\section{Worst overlay error of a wafer pair: premises and conventions}

Two wafers that are bonded face to face carry patterns of sites, such as bond pads or via ends, that are meant to coincide. A relative translation, a relative rotation and a difference of scale each displace the sites of one wafer from their partners on the other. We derive this displacement for every site, find its largest length and the place where it occurs, and turn the result into a tolerance condition. The derivation rests on four premises.

\begin{enumerate}
\item Both patterns lie in one plane and are viewed from above, with the upper wafer already turned face down. The lower wafer is the reference. Its centre is the origin of the coordinates $(x,y)$, and angles are counted anticlockwise from the $x$ axis.
\item The sites of the reference wafer fill the closed disc $x^2+y^2\le R^2$. If the pattern ends at a smaller concentric circle, $R$ stands for the radius of that circle.
\item The upper pattern is a copy of the lower one that has been scaled about the origin by the factor $1+s$, rotated about the origin by the angle $\theta$, and then translated by the vector $\mathbf t=(t_x,t_y)$. The quantities $s$, $\theta$ and $\mathbf t$ are the same for all sites, and there is no further distortion.
\item The scaling error and the rotation are small: $|s|\ll1$ and $|\theta|\ll1$, with $\theta$ in radians.
\end{enumerate}

A positive $s$ thus means that the upper pattern is the larger one. The \emph{overlay error} $\mathbf u$ of a site is the position of its upper partner minus its own position. The \emph{misalignment} is the length $m=|\mathbf u|$, and the quantity sought is its maximum $E$ over the disc. We write $t=|\mathbf t|$ for the length of the translation.

\section{The overlay error at a site}

By the third premise, the partner of the site $(x,y)$ lies at
\begin{equation}
\begin{aligned}
x'&=t_x+(1+s)(x\cos\theta-y\sin\theta),\\
y'&=t_y+(1+s)(x\sin\theta+y\cos\theta).
\end{aligned}
\label{eq:map}
\end{equation}
Setting $x=y=0$ shows that $\mathbf t$ is the overlay error at the wafer centre.

The two lines can be joined into one by means of complex numbers. Put $z=x+iy$ for the site, $\tau=t_x+it_y$ for the translation and $w=u_x+iu_y$ for the overlay error. The modulus of each of these numbers is the length of the corresponding vector, so $|\tau|=t$ and $|w|=m$. Adding $i$ times the second line of \eqref{eq:map} to the first and using Euler's formula $e^{i\theta}=\cos\theta+i\sin\theta$ gives $x'+iy'=\tau+(1+s)e^{i\theta}z$. Subtraction of $z$ leaves
\begin{equation}
w(z)=\tau+cz,\qquad c=(1+s)e^{i\theta}-1 .
\label{eq:full}
\end{equation}
Rotation and scaling have merged into the single complex coefficient $c$.

\subsection*{Small rotation and scaling}

By the fourth premise we expand $c$ to first order in $s$ and $\theta$, which gives $c_0=s+i\theta$. The part that is dropped is
\begin{equation}
c-c_0=\left(e^{i\theta}-1-i\theta\right)+s\left(e^{i\theta}-1\right).
\label{eq:rest}
\end{equation}
The second bracket has the modulus $2|\sin(\theta/2)|$, which is at most $|\theta|$. The first bracket is the integral of $i(e^{i\eta}-1)$ over $\eta$ from $0$ to $\theta$. The modulus of that integrand is at most $|\eta|$, so the modulus of the integral is at most $\theta^2/2$. Since $|z|\le R$, replacing $c$ by $c_0$ changes the overlay error of any site by a vector no longer than
\begin{equation}
\delta=R\left(\frac{\theta^2}{2}+|s\theta|\right).
\label{eq:delta}
\end{equation}
By the triangle inequality, the misalignment of each site then changes by at most $\delta$, and so does its maximum. From here on we work with the first-order field $w=\tau+c_0z$, whose components are
\begin{equation}
u_x=t_x+sx-\theta y,\qquad u_y=t_y+\theta x+sy .
\label{eq:linear}
\end{equation}

\subsection*{Rotation and scaling add in quadrature}

In \eqref{eq:linear} the scaling contributes the vector $s(x,y)$, which lies along the radius. The rotation contributes $\theta(-y,x)$, which lies along the tangent. Their scalar product is $s\theta(-xy+yx)=0$, so they are perpendicular at every site. At the distance $r$ from the centre their sum therefore has the squared length
\begin{equation}
(sx-\theta y)^2+(\theta x+sy)^2=k^2r^2,\qquad k=\sqrt{s^2+\theta^2}.
\label{eq:k}
\end{equation}
The number $k=|c_0|$ is the misalignment that rotation and scaling together produce per unit distance from the centre. The length $kr$ is the same all around a circle of radius $r$, but the direction of the vector changes along the circle. That direction decides how it combines with the translation.

\section{The largest misalignment}

Suppose first that $t>0$ and $k>0$. Then the translation, the coefficient and the site can be written in polar form,
\begin{equation}
\tau=te^{i\beta},\qquad c_0=ke^{i\gamma},\qquad z=re^{i\varphi},
\label{eq:polar}
\end{equation}
where $\beta$ is the direction of the translation and $\gamma$ is fixed by $\cos\gamma=s/k$ and $\sin\gamma=\theta/k$. The overlay error becomes
\begin{equation}
w=te^{i\beta}+kr\,e^{i(\varphi+\gamma)} .
\label{eq:arrows}
\end{equation}
The first term is a fixed vector. The second makes one full turn as the site goes once around the centre. Multiplying $w$ by its complex conjugate gives
\begin{equation}
m^2=t^2+k^2r^2+2tkr\cos(\varphi+\gamma-\beta).
\label{eq:msq}
\end{equation}
With the identity $\cos\psi=1-2\sin^2(\psi/2)$, the right side is a complete square less a term that cannot be negative:
\begin{equation}
m^2=(t+kr)^2-4tkr\sin^2\frac{\varphi+\gamma-\beta}{2}.
\label{eq:square}
\end{equation}
Two inequalities follow in turn,
\begin{equation}
m\le t+kr\le t+kR .
\label{eq:chain}
\end{equation}
The first drops the last term of \eqref{eq:square}, and the second uses $r\le R$.

This upper bound is the maximum if some site turns both inequalities into equalities. Because $k>0$, equality in the second requires $r=R$, so the site must lie on the edge. There $4tkR$ is positive, and equality in the first requires the sine in \eqref{eq:square} to vanish. This happens at the angle
\begin{equation}
\varphi_*=\beta-\gamma ,
\label{eq:angle}
\end{equation}
and angles that differ from it by multiples of $2\pi$ describe the same point. One site, and no other, therefore reaches the bound. The largest misalignment is
\begin{equation}
\boxed{\,E=|\mathbf t|+R\sqrt{\theta^2+s^2}\,}
\label{eq:result}
\end{equation}

The worst site is $z_*=Re^{i(\beta-\gamma)}=R\tau\bar c_0/(tk)$, where the bar denotes the complex conjugate. Its real and imaginary parts are
\begin{equation}
x_*=\frac{R\,(st_x+\theta t_y)}{tk},\qquad
y_*=\frac{R\,(st_y-\theta t_x)}{tk}.
\label{eq:worst}
\end{equation}
Inserting $r=R$ and $\varphi=\varphi_*$ in \eqref{eq:arrows} gives $w=(t+kR)e^{i\beta}$. At the worst site the combined effect of rotation and scaling points along the translation, and this is why the two lengths add. The direction of $\mathbf t$ and the signs of $s$ and $\theta$ affect where that site lies, but they do not enter the value $E$.

The cases set aside above follow from \eqref{eq:linear} and \eqref{eq:k}. If $t=0$ and $k>0$, then $m=kr$, and the maximum $kR$ is reached along the whole edge. If $k=0$, then $m=t$ at every site. Formula \eqref{eq:result} holds in both cases, while the statement that the maximum lies at a single point needs both $t>0$ and $k>0$.

The argument from \eqref{eq:polar} to \eqref{eq:angle} makes no use of the size of the coefficient, so it applies to the unexpanded field \eqref{eq:full} as well, with $c$ in place of $c_0$. From $|c|^2=(1+s)^2-2(1+s)\cos\theta+1$ and the same half-angle identity we obtain
\begin{equation}
E_{\mathrm{full}}=t+R\sqrt{s^2+4(1+s)\sin^2(\theta/2)} .
\label{eq:finite}
\end{equation}
This form needs the first three premises alone, and it differs from \eqref{eq:result} by at most $\delta$.

\section{The misalignment map}

For $k>0$ the equation $\tau+c_0z=0$ has one solution,
\begin{equation}
z_0=-\frac{\tau}{c_0}=-d\,e^{i(\beta-\gamma)},\qquad d=\frac{t}{k}.
\label{eq:null}
\end{equation}
We call it the null point. Substituting $\tau=-c_0z_0$ in the field gives $w=c_0(z-z_0)$, and hence
\begin{equation}
m=k\,|z-z_0| .
\label{eq:cone}
\end{equation}
The misalignment is proportional to the distance from the null point, so the contours of equal misalignment are circles around it. By \eqref{eq:angle} and \eqref{eq:null}, the null point and the worst site lie on one straight line through the wafer centre, on opposite sides of it. Their distance is $d+R$, and $k(d+R)=t+kR$ reproduces \eqref{eq:result}.

If $t\le kR$, the null point lies on the wafer, and the site there meets its partner without error. A zero reading at one site therefore does not establish that the pair is aligned. If $t>kR$, the null point lies outside the wafer, and the smallest misalignment is $k(d-R)=t-kR$, at the edge point opposite the worst site.

\section{Consequences for an overlay budget}

\subsection*{Averages and other sums}

The cosine in \eqref{eq:msq} averages to zero around a circle, which leaves the mean square $t^2+k^2r^2$ at radius $r$. Weighting each ring by its area gives the mean square over the wafer,
\begin{equation}
m_{\mathrm{rms}}^2=\frac{1}{\pi R^2}\int_0^R\left(t^2+k^2r^2\right)2\pi r\,dr=t^2+\frac{k^2R^2}{2}.
\label{eq:rms}
\end{equation}

Taken one at a time, the three errors produce the largest misalignments $t$, $R|\theta|$ and $R|s|$. Their root sum of squares and their plain sum are
\begin{equation}
E_{\mathrm{rss}}=\sqrt{t^2+R^2\theta^2+R^2s^2},\qquad
E_{\mathrm{sum}}=t+R|\theta|+R|s| .
\label{eq:sums}
\end{equation}
The first equals $\sqrt{t^2+k^2R^2}$, so it is the root mean square of the misalignment around the edge. Squaring \eqref{eq:result} gives $E^2-E_{\mathrm{rss}}^2=2tkR\ge0$. Likewise $(|s|+|\theta|)^2-k^2=2|s\theta|\ge0$. Together with \eqref{eq:rms}, these relations order the four measures:
\begin{equation}
m_{\mathrm{rms}}\le E_{\mathrm{rss}}\le E\le E_{\mathrm{sum}} .
\label{eq:order}
\end{equation}
The root sum of squares understates the worst case whenever $t$ and $k$ are both nonzero, because it omits their parallel addition at the worst site. The plain sum overstates it whenever $s$ and $\theta$ are both nonzero, because it adds two perpendicular vectors as if they were parallel.

\subsection*{The tolerance condition}

Let a site pass when its misalignment does not exceed a tolerance $\varepsilon$. The requirement that all sites pass is equivalent to $E\le\varepsilon$, which by \eqref{eq:result} means
\begin{equation}
t\le\varepsilon\qquad\text{and}\qquad s^2+\theta^2\le\left(\frac{\varepsilon-t}{R}\right)^2 .
\label{eq:budget}
\end{equation}
The translation is subtracted from the tolerance first. What remains defines a circle in the $(s,\theta)$ plane within which rotation and scaling must stay. For a given translation and rotation with $t+R|\theta|\le\varepsilon$, the largest admissible magnitude of the scaling error is
\begin{equation}
s_{\max}=\sqrt{\left(\frac{\varepsilon-t}{R}\right)^2-\theta^2}.
\label{eq:smax}
\end{equation}

A scaling error can be expressed as a temperature difference. Take two wafers of one material whose patterns are equal at a common temperature, and let them expand freely and isotropically with a constant linear expansion coefficient $\alpha$. If the upper wafer is uniformly warmer by $\Delta T$ at the moment of contact, its lengths are larger by the factor $1+\alpha\,\Delta T$ to first order. At that moment, therefore,
\begin{equation}
s=\alpha\,\Delta T .
\label{eq:thermal}
\end{equation}

\subsection*{The area that passes}

By \eqref{eq:cone}, the passing sites are those within the distance $\rho=\varepsilon/k$ of the null point. The passing region is thus the overlap of two discs, of radii $R$ and $\rho$, whose centres are $d$ apart. Let $f$ be its share of the wafer area. If $\rho\ge d+R$, the wafer lies inside the passing disc and $f=1$. If $\rho\le R-d$, the passing disc lies inside the wafer and $f=\rho^2/R^2$. If $\rho\le d-R$, the discs share no area and $f=0$.

In the remaining case, $|d-R|<\rho<d+R$, the two circles cross. The wafer centre, the null point and either crossing point form a triangle with sides $d$, $R$ and $\rho$. By the law of cosines, its angles $a$ at the wafer centre and $b$ at the null point obey
\begin{equation}
\cos a=\frac{d^2+R^2-\rho^2}{2dR},\qquad
\cos b=\frac{d^2+\rho^2-R^2}{2d\rho}.
\label{eq:ab}
\end{equation}
The common chord of the circles cuts the overlap into two circular segments. The segment of the wafer disc is a sector of area $R^2a$ less a triangle of signed area $R^2\sin a\cos a$. The other segment has the same form with $\rho$ and $b$. Their sum, divided by the wafer area, is
\begin{equation}
f=\frac{R^2(a-\sin a\cos a)+\rho^2(b-\sin b\cos b)}{\pi R^2}.
\label{eq:fraction}
\end{equation}
The passing part of the edge spans the angle $2a$ and faces the null point. The failing part spans $2(\pi-a)$ and is centred on the worst site.

\section{Numerical illustration}

Consider a pair of silicon wafers of diameter 300 mm, so that $R$ is 150 mm. The translation is 50 nm, the rotation is 0.2 $\mu$rad anticlockwise, and the upper pattern is too large by 0.3 ppm. We lay the $x$ axis along the translation, so that $\beta=0$.

At the edge, the rotation alone displaces a site by 30.0 nm and the scaling alone by 45.0 nm. By \eqref{eq:k}, $k$ is 0.361 ppm, and their combined displacement $kR$ is 54.1 nm. Equation \eqref{eq:result} gives
\begin{equation}
E=50.0\ \mathrm{nm}+54.1\ \mathrm{nm}=104.1\ \mathrm{nm}.
\label{eq:number}
\end{equation}
The bound \eqref{eq:delta} on the error of the first-order expansion is 0.012 pm, less than a millionth of $E$.

The worst site lies on the edge, 33.7$^\circ$ clockwise from the direction of the translation. By \eqref{eq:worst} its coordinates are $x_*=124.8$ mm and $y_*=-83.2$ mm. There the scaling contributes 37.4 nm and the rotation 16.6 nm along the translation, while their transverse components, each of magnitude 25.0 nm, cancel. Since $t<kR$, the null point lies on the wafer, 138.7 mm from the centre on the side opposite the worst site.

The root mean square over the wafer is 62.9 nm. The root sum of squares is 73.7 nm and the plain sum is 125.0 nm, in the order given by \eqref{eq:order}.

The largest misalignment $E$ is compared with these three measures in the figure as the translation $t$ varies, with $R$, $\theta$ and $s$ held at the values above. The plain sum stays 20.9 nm above $E$, while the root sum of squares equals $E$ at $t=0$ and falls further below it as $t$ grows. An assumed tolerance $\varepsilon$ of 90 nm, drawn as a horizontal line, is reached by $E$ at $t=35.9$ nm but by $E_{\mathrm{rss}}$ only at $t=71.9$ nm, so between these translations the root sum of squares would accept a pair on which some sites fail.

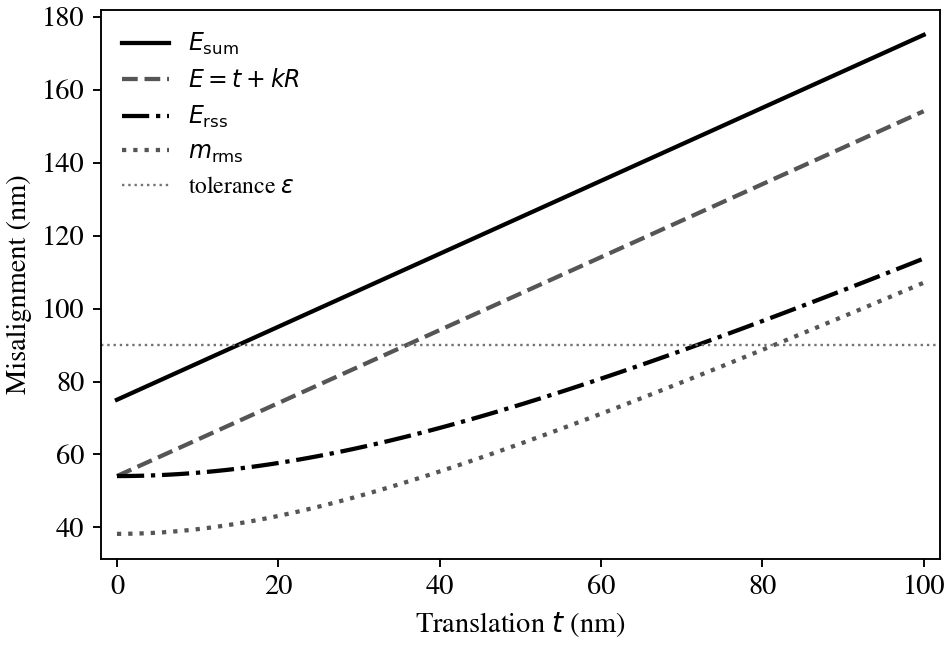

Now take an assumed tolerance $\varepsilon$ of 90 nm; the figures that follow belong to this model tolerance. The root sum of squares lies below it, but $E$ lies above it, so part of the wafer fails. The radius $\rho$ is 249.6 mm and the two circles cross. By \eqref{eq:ab} and \eqref{eq:fraction}, the failing region covers 10.7\,\% of the wafer area and takes in 121$^\circ$ of the edge. Removing one error at a time gives the following values of \eqref{eq:result}.

\begin{center}
\begin{tabular}{lcc}
\hline
Error removed & $E$ (nm) & All sites pass\\
\hline
none & 104.1 & no\\
rotation & 95.0 & no\\
scaling & 80.0 & yes\\
translation & 54.1 & yes\\
\hline
\end{tabular}
\end{center}

A partial correction is enough to meet \eqref{eq:budget}. With rotation and scaling unchanged, the translation must be reduced to at most 35.9 nm. With translation and rotation unchanged, \eqref{eq:smax} limits the scaling error to 0.176 ppm. The compiled linear expansion coefficient of silicon at 293 K is 2.6 ppm/K (Kaye and Laby Online, NPL). If the whole scaling error is thermal in the sense of \eqref{eq:thermal}, it corresponds to a temperature difference of 0.12 K between the wafers, and all sites pass once the magnitude of that difference is brought down to $s_{\max}/\alpha$, which is 0.0678 K.